# Carbon amplification by the SiO–CO recycling loop

**Result.** In Czochralski growth let a fraction $e$ of the oxygen that enters the silicon melt evaporate as SiO, let a fraction $a$ of this SiO react with hot graphite to give CO, and let a fraction $b$ of this CO dissolve in the melt. Each externally supplied oxygen atom then brings in, on average,

$$A=\frac{eab}{1-eab}$$

carbon atoms in total, provided $eab<1$.

## 1. Premises and conventions

All amounts are numbers of atoms or molecules. The symbol $e$ is a fraction, not a charge.

1. **External oxygen.** An oxygen atom is external when it enters the melt from outside the loop. The source here is the silica crucible, $\mathrm{SiO_2(s)\to Si(melt)+2\,O(melt)}$.
2. **Fate in the melt.** Of all oxygen that enters the melt, a fraction $e$ leaves as SiO. The rest, $1-e$, leaves with the crystal or stays in the residual melt. Returned oxygen has the same $e$ as external oxygen; section 7 drops this premise.
3. **Fate of SiO.** A fraction $a$ of the evaporated SiO reacts with graphite parts,
$$\mathrm{SiO(g)+2\,C(s)\to SiC(s)+CO(g)}.$$
The rest, $1-a$, is purged or deposited and does not return to the melt.
4. **Fate of CO.** A fraction $b$ of this CO dissolves,
$$\mathrm{CO(g)\to C(melt)+O(melt)}.$$
The rest, $1-b$, is purged.
5. **Carbon.** The loop is the one carbon source counted. Dissolved carbon does not return to the gas, and the SiC stays on the graphite.
6. **Linearity.** The fractions $e$, $a$, $b$ do not depend on the amounts in circulation, nor on how often an atom has gone round.

Define

- $q=eab$, the loop fraction;
- $A$, the mean number of carbon atoms that enter the melt per external oxygen atom;
- $M=A/q$, the amplification relative to a single circuit without recycling.

## 2. One circuit

Start with $N_0$ external oxygen atoms in the melt.

- Evaporation: one SiO carries one oxygen atom, so $eN_0$ molecules of SiO form.
- Reaction: one SiO gives one CO, so $aeN_0$ molecules of CO form.
- Dissolution: $baeN_0=qN_0$ molecules of CO enter the melt.

Each dissolved CO delivers one carbon atom **and** one oxygen atom. The first circuit therefore gives

$$\text{carbon gained}=qN_0,\qquad \text{oxygen returned}=qN_0 .$$

The role of oxygen follows from adding the steps of a completed circuit:

$$\begin{aligned}
\mathrm{Si(melt)+O(melt)}&\to\mathrm{SiO(g)}\\
\mathrm{SiO(g)+2\,C(s)}&\to\mathrm{SiC(s)+CO(g)}\\
\mathrm{CO(g)}&\to\mathrm{C(melt)+O(melt)}
\end{aligned}$$

SiO, CO and O(melt) cancel, which leaves

$$\mathrm{Si(melt)+2\,C(s)\to SiC(s)+C(melt)}.$$

Oxygen is a carrier: a completed circuit moves carbon into the melt and consumes no oxygen. The returned atom can carry again.

## 3. Sum over circuits

By premises 2 and 6 the returned oxygen meets the same three fractions. If $N_n$ oxygen atoms return at the end of circuit $n$, then

$$N_n=qN_{n-1}\quad\Rightarrow\quad N_n=q^nN_0 .$$

Circuit $n$ also delivers $N_n$ carbon atoms. After $m$ circuits the carbon per external oxygen atom is

$$S_m=q+q^2+\dots+q^m .$$

Multiply by $q$ and subtract:

$$S_m-qS_m=q-q^{m+1}\quad\Rightarrow\quad S_m=\frac{q(1-q^m)}{1-q}.$$

Since $0\le q<1$, $q^m\to0$ as $m\to\infty$, and

$$\boxed{A=\frac{q}{1-q}=\frac{eab}{1-eab}},\qquad M=\frac{1}{1-q}.$$

For $q=0$ the carbon gain is zero, and $M$ is read as its limit, 1.

**Condition.** Each fraction lies between 0 and 1, so $q<1$ holds when at least one of them is below 1. If all three equal 1, then $S_m=m$ grows without bound: no oxygen ever leaves the loop.

**Total oxygen entries.** The external entry plus all returns give

$$1+A=\frac{1}{1-q}=M .$$

The factor that multiplies the single-circuit carbon gain is thus the mean number of times an external oxygen atom enters the melt.

**Share of the later circuits.** The carbon still to come after $m$ circuits is

$$A-S_m=\frac{q^{m+1}}{1-q}=q^mA .$$

With $m=1$: a share $q$ of all the carbon comes from the second and later circuits.

The full carbon gain $A$ is compared with the partial sums $S_1$, $S_2$ and $S_5$, all plotted against the loop fraction $q$. At small $q$ the curves nearly coincide, so the first circuit gives almost all the carbon. As $q$ grows, $A$ rises ever more steeply above the single-circuit line, and more circuits are needed to follow it.

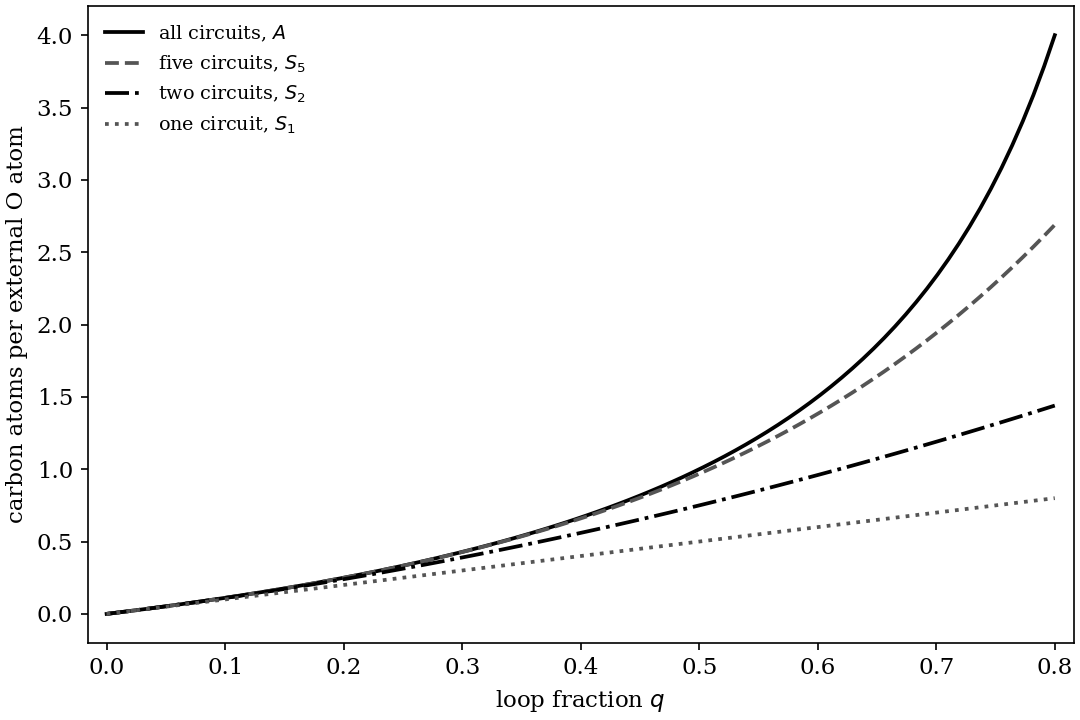

**Distribution.** Read the fractions as probabilities of independent events. An external oxygen atom completes exactly $n$ circuits with probability

$$P_n=(1-q)\,q^n,\qquad n=0,1,2,\dots$$

since it must succeed $n$ times and then fail once. Differentiating $\sum_{n\ge0} q^n=1/(1-q)$ and multiplying by $q$ gives $\sum_{n\ge0} nq^n=q/(1-q)^2$. The mean is

$$\sum_{n\ge0}nP_n=(1-q)\frac{q}{(1-q)^2}=\frac{q}{1-q}=A .$$

## 4. Atom balances

Every entry of oxygen into the melt has the same chances. The amounts per external oxygen atom are therefore the single-pass amounts multiplied by $1/(1-q)$.

**Oxygen leaves the loop in three ways:**

| Exit | Amount per external O |
|---|---|
| crystal and residual melt | $(1-e)/(1-q)$ |
| unreacted SiO | $e(1-a)/(1-q)$ |
| purged CO | $ea(1-b)/(1-q)$ |

The numerators add to

$$1-e+e-ea+ea-eab=1-q,$$

so the exits add to 1. One external oxygen atom leaves the loop once, however often it has circulated.

**Carbon from the graphite.** Each reacting SiO takes two carbon atoms, so the graphite gives up $2ea/(1-q)$. These atoms go to

$$\underbrace{\frac{ea}{1-q}}_{\text{SiC}}+\underbrace{\frac{ea(1-b)}{1-q}}_{\text{purged CO}}+\underbrace{\frac{eab}{1-q}}_{\text{melt}}=\frac{2ea}{1-q}.$$

The carbon balance closes too. The last term on the left is $A$.

## 5. Steady operation

The same result follows from rates, without following successive circuits. Let external oxygen enter at the constant rate $J_x$, and let the amounts of oxygen in the melt and in the gas be steady. Let $J_C$ be the rate at which carbon enters the melt. Each dissolving CO brings one C and one O, so oxygen also returns at the rate $J_C$.

Total oxygen entry rate:
$$J_{in}=J_x+J_C .$$

In the steady state the evaporation rate is $eJ_{in}$, the CO production rate is $aeJ_{in}$, and the CO dissolution rate is $baeJ_{in}$. Hence

$$J_C=q\,(J_x+J_C).$$

Collect the terms in $J_C$:

$$(1-q)J_C=qJ_x\quad\Rightarrow\quad J_C=\frac{q}{1-q}\,J_x=AJ_x .$$

The amount of carbon in the melt need not be steady, because $J_C$ is an entry rate and premise 5 gives carbon no influence on the oxygen loop.

## 6. Finite residence times

The atoms spend time in the melt and in the gas. First-order kinetics shows how this enters the total. For one external oxygen atom supplied at $t=0$, let $n$, $s$, $g$ be the expected amounts of oxygen in the melt, in SiO gas and in CO gas. With constant positive rate coefficients,

$$\begin{aligned}
\dot n&=-(k_E+k_R)\,n+k_B\,g\\
\dot s&=k_E\,n-(k_A+k_L)\,s\\
\dot g&=k_A\,s-(k_B+k_P)\,g
\end{aligned}$$

Here $k_E$ is evaporation, $k_R$ retention by the crystal, $k_A$ reaction with graphite, $k_L$ loss of SiO, $k_B$ dissolution of CO and $k_P$ purging of CO. Competing first-order exits share the atoms in proportion to their coefficients:

$$e=\frac{k_E}{k_E+k_R},\qquad a=\frac{k_A}{k_A+k_L},\qquad b=\frac{k_B}{k_B+k_P}.$$

**All amounts decay.** The amounts start non-negative and stay so, because every transfer between compartments is a positive coefficient times a non-negative amount. Adding the three equations gives

$$\frac{d}{dt}(n+s+g)=-(k_Rn+k_Ls+k_Pg)\le-k_{min}(n+s+g),$$

where $k_{min}$ is the smallest of $k_R$, $k_L$, $k_P$. The sum starts at 1, so it is at most $\exp(-k_{min}t)$ and tends to zero.

**Integrate over all times.** Let $X$, $Y$, $Z$ be the integrals of $n$, $s$, $g$ from 0 to $\infty$. The left sides integrate to final minus initial values, $-1$, $0$, $0$:

$$\begin{aligned}
-1&=-(k_E+k_R)X+k_BZ\\
0&=k_EX-(k_A+k_L)Y\\
0&=k_AY-(k_B+k_P)Z
\end{aligned}$$

The third equation gives $k_BZ=b\,k_AY$. The second gives $k_AY=a\,k_EX$. The definition of $e$ gives $k_EX=e\,U$ with $U=(k_E+k_R)X$. Together,

$$k_BZ=eab\,U=qU .$$

The first equation becomes $-1=-U+qU$, so $U=1/(1-q)$. The carbon that enters the melt is the time integral of the dissolution rate:

$$\int_0^\infty k_B\,g\,dt=k_BZ=\frac{q}{1-q}=A .$$

The rate coefficients enter the total through the three fractions alone. If both exit coefficients of one compartment are multiplied by the same factor, the timing changes and $A$ does not.

## 7. Returned oxygen with its own evaporation fraction

CO dissolves at the melt surface, while crucible oxygen enters at the wall. Let the returned oxygen therefore evaporate with a fraction $e_r$ that may differ from $e$. Keep $a$ and $b$.

The first circuit gives $eab$ carbon atoms per external oxygen atom. Each later circuit multiplies the returned amount by $r=e_rab$. For $r<1$,

$$A_r=eab\,(1+r+r^2+\dots)=\frac{eab}{1-e_rab}.$$

For $e_r=e$ this is $A$. Since $A_r$ does not decrease with $e_r$, and $0\le e_r\le1$,

$$eab\le A_r\le\frac{eab}{1-ab}\qquad(ab<1).$$

The lower bound is the gain without recycling. The upper bound belongs to returned oxygen that all evaporates again.

## 8. Response to the fractions

Differentiate $A=q/(1-q)$:

$$\frac{dA}{dq}=\frac{(1-q)+q}{(1-q)^2}=\frac{1}{(1-q)^2}.$$

At fixed $e$ and $a$, $q$ is proportional to $b$, so for $q>0$

$$\frac{d\ln A}{d\ln b}=\frac{q}{A}\frac{dA}{dq}=\frac{1}{1-q}=M .$$

A small relative change of $b$ thus changes the carbon gain by $M$ times that relative change. The same holds for $e$ and for $a$, because $q$ is symmetric in the three.

**Halving $b$.** With $q$ replaced by $q/2$,

$$\frac{A(q/2)}{A(q)}=\frac{q/2}{1-q/2}\cdot\frac{1-q}{q}=\frac{1-q}{2-q}.$$

For $0<q<1$ this is below $1/2$, since $2(1-q)<2-q$. Halving the dissolved fraction removes more than half of the carbon gain.

**Bound set by $b$.** Since $e\le1$ and $a\le1$, $q\le b$. Both $A$ and $M$ increase with $q$, so for $b<1$

$$A\le\frac{b}{1-b},\qquad M\le\frac{1}{1-b}.$$

## 9. Numerical illustration

Take a model hot zone in which the fraction $b=0.1$ of the CO dissolves in the melt. Assume $e=0.98$ and $a=0.5$. Assume also that the crucible dissolves at 1 mg/s of $\mathrm{SiO_2}$. The results belong to this model.

**Loop fraction and carbon gain.**

$$q=eab=0.0490,\qquad A=\frac{q}{1-q}=0.0515,\qquad M=\frac1{1-q}=1.05.$$

One carbon atom enters the melt for every 19.4 external oxygen atoms. Recycling raises the carbon gain by 5.15 % over a single circuit. For this $b$, section 8 limits the rise to 11.1 %, whatever $e$ and $a$ are.

**Oxygen exits per external oxygen atom.**

| Exit | Amount |
|---|---|
| crystal and residual melt | 0.0210 |
| unreacted SiO | 0.515 |
| purged CO | 0.464 |

**Rates in steady operation.** With atomic masses of 28.085 amu for Si, 15.999 amu for O and 12.011 amu for C, and two oxygen atoms per $\mathrm{SiO_2}$,

$$J_x=\frac{2\,\dot m}{m_{Si}+2m_O}=3.33 × 10⁻⁵\ \text{mol/s},$$

$$J_C=AJ_x=1.72 × 10⁻⁶\ \text{mol/s}.$$

Here $\dot m$ is the mass of silica dissolved per unit time, and the rates are converted from atoms to moles. Carbon enters the melt at $m_CJ_C=0.0206$ mg/s.

**Better purging.** If $b$ is halved at fixed $e$, $a$ and $\dot m$, the gain falls to $A=0.0251$, which is 0.487 of its former value. The carbon entry rate falls to 0.0100 mg/s.